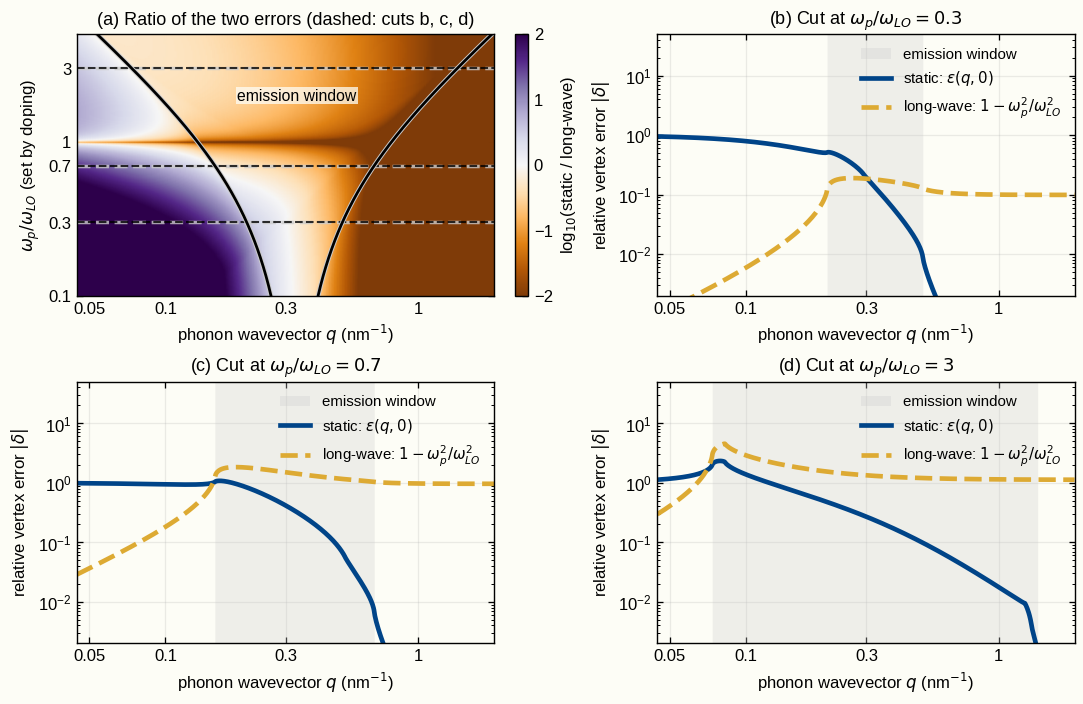

**Need.** A transport code must tabulate the screened electron–LO-phonon vertex $g=g_b/\varepsilon(q,\omega_{LO})$ for electrons that emit a phonon and land at the Fermi level. The layer is a model polar semiconductor ($m=0.1\,m_e$, $\varepsilon_\infty=10$, $\hbar\omega_{LO}=40$ meV), doped to $r=\omega_p/\omega_{LO}=0.3$. The relative error $|\delta|=|g_{\rm approx}/g-1|$ may not exceed 0.25 anywhere in the emission window. Choose the cheapest adequate option:

- **S:** static $\varepsilon(q,0)$
- **L:** long-wave $1-r^2$, one number per doping
- **F:** the full dynamic $\varepsilon(q,\omega_{LO})$, the reference for both errors

**Choice: L.** In panel (b), follow both curves across the grey band. S breaks the limit at the lower edge, where the carriers cannot follow the phonon as a static response assumes. L peaks at about 0.19, leaving 0.06 in hand.

Switching from L to S where the curves cross would not widen this margin, because the dashed maximum lies to the left of the crossing. It would only improve the large-$q$ end.

**Margin in doping.** At large $q$ the true $\varepsilon$ tends to 1, so the error of L levels off at

$$|\delta_\infty|=\frac{r^2}{|1-r^2|}.$$

This is 0.099 at $r=0.3$, and the peak stands about 1.9 times higher. Panel (c) shows nearly the same ratio of peak to plateau, so it can be used for interpolation. A peak of 0.25 then means a plateau of $0.25/1.9=0.13$, hence $r^2=0.13/1.13=0.115$ and $r\approx0.34$. Since $n\propto r^2$, the carrier density may rise by roughly a quarter before L fails.

**When the choice changes**

| Requirement | Choice | Evidence |
|---|---|---|
| $r=0.3$, only $q\gtrsim0.45$ nm⁻¹, limit tightened to 0.05 | S | In (b), S errs by less than 0.03 there, L by about 0.1 or more |
| $r=3$, only $q\gtrsim0.35$ nm⁻¹ | S | Solid curve in (d) is below 0.25 and falling |
| $r=0.7$ or $3$, whole window | F | Neither approximation meets the limit at the lower edge |

Use panel (a) to rank S and L, and the cuts to qualify them. Along the $r=3$ line, nearly the whole window is orange, in favour of S. Yet just inside its left boundary, panel (d) puts the S error above 1. There, orange marks the smaller of two unacceptable errors.

**Scope of the margin.** The 0.06 is measured against a zero-temperature, collisionless random-phase calculation at the bare phonon frequency. At $r=0.3$ the Fermi energy is only 8 meV, so a room-temperature table needs a thermal $\varepsilon(q,\omega)$ as reference before L is accepted. At low temperature this doping lies near the Mott density, where binding to donors can undermine the free-carrier model itself.